**Lecturer:** Here is the problem. Three Schottky cells share one n-type drift layer, modelled on a 1700 V 4H-SiC design. Cell A has a contact over its whole surface. Cells B and C carry shallow p-type stripes at pitch $p=$ 6 µm, which leave contact strips of width $s$ between them. The readings below are made up for this exercise and rounded as data are. Each is a specific resistance $R$, the voltage drop divided by the current density averaged over the whole cell area.

| Cell | $s$ / µm | $R$ / (mΩ cm²) |
|---|---|---|
| A | 6 (full contact) | 1.963 |
| B | 2.5 | 2.090 |
| C | 1.0 | 2.324 |

Each reading has an independent standard uncertainty $u=$ 0.004 mΩ cm². The strip widths of B and C may share an offset $\delta$, with standard uncertainty 0.05 µm. Find the resistivity $\rho$ and the thickness $t$ of the drift layer, with their uncertainties.

**Student:** What exactly do the readings contain?

**Lecturer:** The path from the semiconductor side of the contact to the bottom of the drift layer. The barrier and the substrate are taken as removed. The premises are these: the layer is ohmic and uniform, the contact strips are at one potential, the stripes carry no current and have no depth, and the bottom of the layer is at one potential. The voltage rating enters none of the formulas.

**Student:** Then I don't need much theory. Cell B conducts through a fraction $s/p$ of its area, so its resistance is $\rho t\,p/s$.

**Lecturer:** Test that on the table. What ratio of B to A do you predict, and what do the readings give?

**Student:** I predict 2.40. The readings give 1.06. So the current doesn't stay under the strip.

**Lecturer:** Nothing below the surface confines it. We need the potential in the layer. Let $x$ run across the stripes from the middle of a contact strip, and let $y$ point down into the layer. By symmetry no current crosses $x=0$ or $x=p/2$, so half a cell is enough. Use the scaled coordinates

$$X=\frac{\pi x}{p},\qquad Y=\frac{\pi y}{p},\qquad a=\sin\frac{\pi s}{2p}.$$

Take the layer as infinitely deep for now, and define $U$ and $V$ by

$$\sin(X+iY)=a\,\sin(U+iV),\qquad 0\le U\le \frac{\pi}{2},\quad V\ge 0.$$

I claim that the potential drop from the contact to the point $(x,y)$ is $\varphi=\rho J\,(p/\pi)\,V$, where $J$ is the current density averaged over the cell.

**Student:** You pulled that out of a hat. Why should it solve the problem?

**Lecturer:** Check the conditions one by one. The sine maps the half strip $0<X<\pi/2$, $Y>0$ one-to-one onto the first quadrant. Dividing by $a$ keeps the quadrant, and the inverse sine maps it back onto a half strip. So $U+iV$ is an analytic function of $X+iY$, and $V$ satisfies Laplace's equation. What happens on the contact?

**Student:** There $Y=0$ and $\sin X<a$. Then $\sin(U+iV)$ is real and below 1, so $V=0$. The contact is an equipotential.

**Lecturer:** And on the other edges?

**Student:** On $X=0$ the sine is imaginary, so $U=0$. Under the stripe $\sin X/a$ exceeds 1, so $U=\pi/2$. On $X=\pi/2$ the left side is $\cosh Y$, which also exceeds $a$, so again $U=\pi/2$.

**Lecturer:** So $U$ is constant along each of those edges. By the Cauchy–Riemann equations the derivative of $V$ normal to them vanishes, and no current crosses them. Now go deep. For large $Y$ the modulus of the left side tends to $e^{Y}/2$, and that of the right side to $a\,e^{V}/2$. Hence

$$V\to Y+\ln\frac1a,\qquad \varphi\to\rho J\,(y+\ell),\qquad \ell=\frac{p}{\pi}\ln\frac{1}{\sin(\pi s/2p)}.$$

The deep slope is $\rho J$, as it must be for average current density $J$. The constriction acts as an extra length $\ell$ of drift layer, with specific resistance

$$R_s=\rho\,\ell=\frac{\rho p}{\pi}\ln\frac{1}{\sin(\pi s/2p)}.$$

For a full contact $s=p$, the sine is 1 and $\ell=0$.

**Student:** A potential has a free constant. Why should I trust the one in front of you?

**Lecturer:** We fixed it by setting $V=0$ on the contact. There is also a second route to it. Write $V=Y+\ln(1/a)+D$, where $D$ decays with depth. Average $D$ over $X$ at fixed $Y$. Laplace's equation and the closed side walls make the second $Y$-derivative of this average zero. A linear function that decays is zero, so the average of $D$ vanishes at every depth, including the surface. What does that say at $Y=0$?

**Student:** The average of $V$ over the surface is $\ln(1/a)$. On the contact $V=0$, and under the stripe $U=\pi/2$, so $\cosh V=\sin X/a$. That gives

$$\frac{2}{\pi}\int_{\pi s/2p}^{\pi/2}\operatorname{arcosh}\!\left(\frac{\sin X}{a}\right)dX=\ln\frac1a .$$

**Lecturer:** For cell B, numerical integration of the left side gives 0.49633, and the right side is 0.49633.

**Student:** Fine, but your layer was infinitely deep. Ours ends at $y=t$ on a flat equipotential, and your $V$ isn't constant there.

**Lecturer:** Then let us bracket the error. Separate the real and imaginary parts of the map, divide, square and add:

$$\frac{\sin^2X\cosh^2Y}{a^2\cosh^2V}+\frac{\cos^2X\sinh^2Y}{a^2\sinh^2V}=1 .$$

At fixed $X$ and $Y$ the left side falls as $V$ grows. Try two values in it, $V_0$ and $V_1$, defined by

$$\sinh V_0=\frac{\sinh Y}{a},\qquad \cosh V_1=\frac{\cosh Y}{a}.$$

**Student:** With $V_0$ the second term is $\cos^2X$, and the first is $\sin^2X\cosh^2Y/(a^2+\sinh^2Y)$. Since $a\le1$, that is at least $\sin^2X$. The sum is at least 1, so the true $V$ is at least $V_0$.

**Lecturer:** And with $V_1$?

**Student:** The first term is $\sin^2X$, and the second is $\cos^2X\sinh^2Y/(\cosh^2Y-a^2)$, at most $\cos^2X$. So $V\le V_1$. But that bounds the potential in the deep layer, not the resistance of the finite one.

**Lecturer:** One comparison closes the gap. Put an equipotential at $y=t$, with scaled drop $V_0(t)$ from the contact. On that plane the deep solution is nowhere smaller, and on the contact the two agree. By the maximum principle the deep solution is nowhere smaller in between, so it drives at least as much current into the contact. The finite layer therefore carries at most the average density $J$ at the drop $\rho J(p/\pi)V_0$, and its resistance is at least $\rho(p/\pi)V_0$. The same argument with $V_1$ gives the upper bound:

$$\frac{p}{\pi}V_0(t)\le\frac{R}{\rho}\le\frac{p}{\pi}V_1(t).$$

**Student:** And where does $t+\ell$ sit?

**Lecturer:** Inside the same bracket. Solve the two definitions for the exponentials, with $Y=\pi t/p$:

$$e^{V_0}=\frac{\sinh Y+\sqrt{\sinh^2Y+a^2}}{a}\le\frac{e^{Y}}{a}\le\frac{\cosh Y+\sqrt{\cosh^2Y-a^2}}{a}=e^{V_1}.$$

So $R/\rho$ differs from $t+\ell$ by at most the width of the bracket. That width shrinks with depth, because $dV_1/dY=\sinh Y/\sqrt{\cosh^2Y-a^2}\le1$ while $dV_0/dY=\cosh Y/\sqrt{\sinh^2Y+a^2}\ge1$. At $t=p$ it is 0.0045 µm for cell B and 0.0067 µm for cell C. For a layer at least as thick as the pitch, we may write

$$R=\rho\,(t+\ell)$$

with no more than that error in length.

**Student:** So it's a straight line of $R$ against $\ell$. The slope is $\rho$, and the intercept is $\rho t$.

**Lecturer:** Work out the abscissas.

**Student:** $\ell_A=0$, $\ell_B=$ 0.9479 µm and $\ell_C=$ 2.581 µm. Three readings, two unknowns. I could take A and C and drop B.

**Lecturer:** Then you would lose the check. The uncertainties are equal, so minimise the plain sum of squares $\sum_i(R_i-\rho t-\rho\ell_i)^2$. With bars for means over the three cells,

$$\rho=\frac{\sum_i(\ell_i-\bar\ell)R_i}{S},\qquad S=\sum_i(\ell_i-\bar\ell)^2,\qquad t=\frac{\bar R}{\rho}-\bar\ell .$$

**Student:** I get $\bar\ell=$ 1.176 µm, $S=$ 3.410 µm² and $\bar R=$ 2.1257 mΩ cm². That gives $\rho=$ 1.402 Ω cm and $t=$ 13.98 µm.

Strip width $s$ runs along the horizontal axis of my plot, and the curve is $R=\rho(t+\ell)$ with $\rho$ and $t$ held at these fitted values and the pitch at 6 µm. The three readings lie close to the curve. As the strip narrows, the curve rises ever more steeply above the full-contact value $\rho t$.

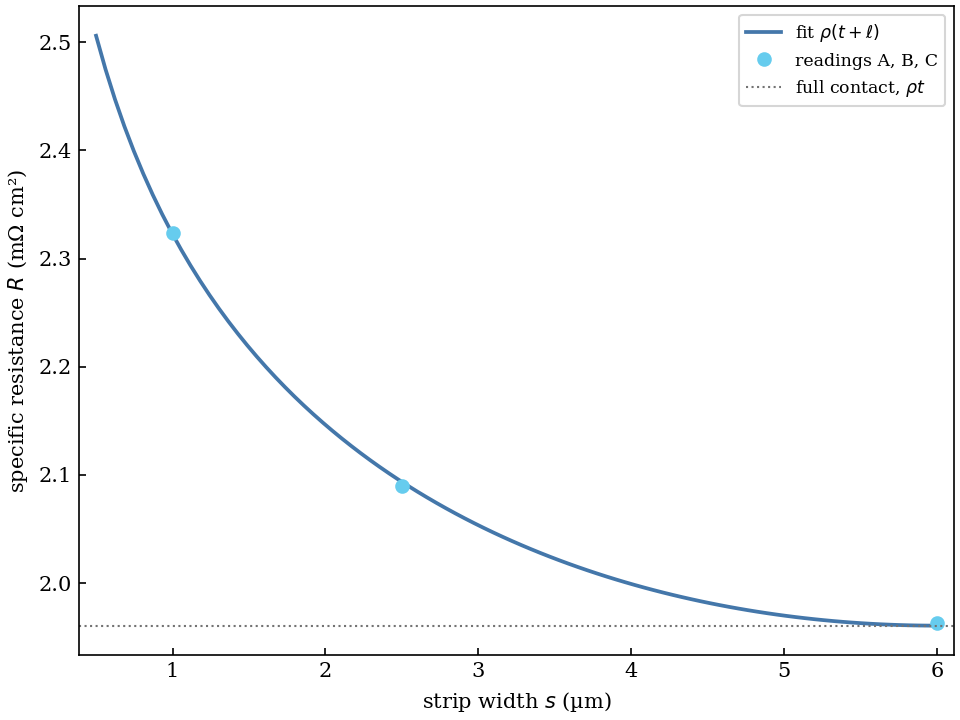

**Lecturer:** The thickness exceeds the pitch, so the premise of the straight line is consistent with its result. At this thickness the bracket for cell C is 1.6 × 10⁻⁶ µm wide. What about the residuals?

**Student:** In the order A, B, C they are 0.0023, -0.0036 and 0.0013 mΩ cm². The sum of their squares over $u^2$ is $\chi^2=$ 1.26.

**Lecturer:** One degree of freedom is left. For Gaussian reading errors, the probability of a $\chi^2$ at least this large is $\operatorname{erfc}\sqrt{\chi^2/2}=$ 0.26. The readings are compatible with the line at the level of two standard deviations. Now carry the reading errors through.

**Student:** The slope is a weighted sum of readings, with weights $c_i=(\ell_i-\bar\ell)/S$. The squares of the weights add up to $1/S$, so

$$\sigma_\rho=\frac{u}{\sqrt S}.$$

That is 0.022 Ω cm. For $t$ I divide $\bar R$ by $\rho$, and both come from the same readings. Don't I need their covariance?

**Lecturer:** Compute it. Each reading enters $\bar R$ with weight $1/3$.

**Student:** The covariance is $(u^2/3)\sum_i c_i$, and the weights sum to zero. So it vanishes.

**Lecturer:** Good. To first order,

$$dt=\frac{d\bar R}{\rho}-\frac{\bar R}{\rho^2}\,d\rho,\qquad \frac{\bar R}{\rho}=t+\bar\ell,$$

and therefore

$$\sigma_t^2=\frac{u^2}{\rho^2}\left[\frac13+\frac{(t+\bar\ell)^2}{S}\right].$$

This gives $\sigma_t=$ 0.23 µm.

**Student:** That looks wrong. Cell A alone gives $\rho t$ to 0.20 percent. How can $t$ be uncertain by 1.7 percent?

**Lecturer:** Because A fixes the product and says nothing about its factors. The factors are separated by the slope, and the slope rests on resistance differences. An error $d\rho$ moves $t$ by $-(t+\bar\ell)\,d\rho/\rho$, in the opposite direction. In the product $\rho t=\bar R-\rho\bar\ell$ most of it cancels:

$$\sigma_{\rho t}^2=u^2\left[\frac13+\frac{\bar\ell^{\,2}}{S}\right].$$

Relative to $\rho t$, that is 0.18 percent.

**Student:** Then I'm done. The residuals are fine, so the widths must be fine too.

**Lecturer:** Does the second statement follow from the first? Suppose the true widths of B and C are $s_i+\delta$, while you still compute $\ell_i$ from the widths in the table. First, how does $\ell$ respond?

**Student:** By differentiation,

$$\ell'=\frac{d\ell}{ds}=-\frac12\cot\frac{\pi s}{2p}.$$

That is −0.652 for B and −1.87 for C. A has no strips, so its $\ell'$ is zero.

**Lecturer:** Without reading errors the data would be $\rho(t+\ell_i+\ell_i'\delta)$ to first order. Put them through your fit.

**Student:** The fitted slope becomes

$$\rho_{\rm fit}=\rho\,(1+k\delta),\qquad k=\frac{\sum_i(\ell_i-\bar\ell)\,\ell_i'}{S}.$$

I find $k=$ −0.725 per µm. For the thickness,

$$t_{\rm fit}=\frac{t+\bar\ell+\overline{\ell'}\,\delta}{1+k\delta}-\bar\ell\approx t+\left[\overline{\ell'}-k\,(t+\bar\ell)\right]\delta .$$

The bracket is 10.2. So a strip wider than I think makes the layer look less resistive and thicker.

**Lecturer:** Now insert the standard uncertainty of $\delta$.

**Student:** It contributes 0.051 Ω cm to $\rho$ and 0.51 µm to $t$. Both are larger than the contributions from the readings! But surely the residuals would warn me.

**Lecturer:** Calculate the warning. After the fit, the offset leaves the residuals

$$e_i=\rho\,\delta\left[\ell_i'-\overline{\ell'}-k(\ell_i-\bar\ell)\right].$$

For $\delta=$ 0.05 µm the root of the sum of their squares is 1.9 × 10⁻⁴ mΩ cm², less than a tenth of $u$. The shift of the readings lies almost along the fitted line, so the fit absorbs it into $\rho$ and $t$. Your acceptable $\chi^2$ doesn't clear the widths.

**Student:** Then I add the two contributions in quadrature, since the offset is independent of the reading errors:

| Quantity | Value | From readings | From widths | Combined |
|---|---|---|---|---|
| $\rho$ / (Ω cm) | 1.40 | 0.022 | 0.051 | 0.06 |
| $t$ / µm | 14.0 | 0.23 | 0.51 | 0.6 |

And the constriction in cell B costs $\rho\ell_B=$ 0.133 mΩ cm², or 6.3 percent of the fitted resistance of that cell. Its relative uncertainty must be that of $\rho$, so 3.9 percent.

**Lecturer:** You have treated $\ell_B$ as known while $\delta$ shifts it too. Compare your estimate with the true extra resistance.

**Student:** I report $\rho(1+k\delta)\ell_B$. The truth is $\rho(\ell_B+\ell_B'\delta)$. The difference is $\rho\,\delta\,(k\ell_B-\ell_B')$, and the two terms have opposite effect. I get 2.5 × 10⁻⁴ mΩ cm² in magnitude.

**Lecturer:** The readings contribute $\ell_B\sigma_\rho=$ 0.0021 mΩ cm², and the width term is less than a fifth of that. So the same data give the extra resistance of cell B with a combined relative uncertainty of 1.6 percent, smaller than that of the resistivity. A wider strip lowers $\ell_B$ and lowers the fitted $\rho$ by nearly the same fraction, and the product $\rho_{\rm fit}\ell_B$ follows the true constriction.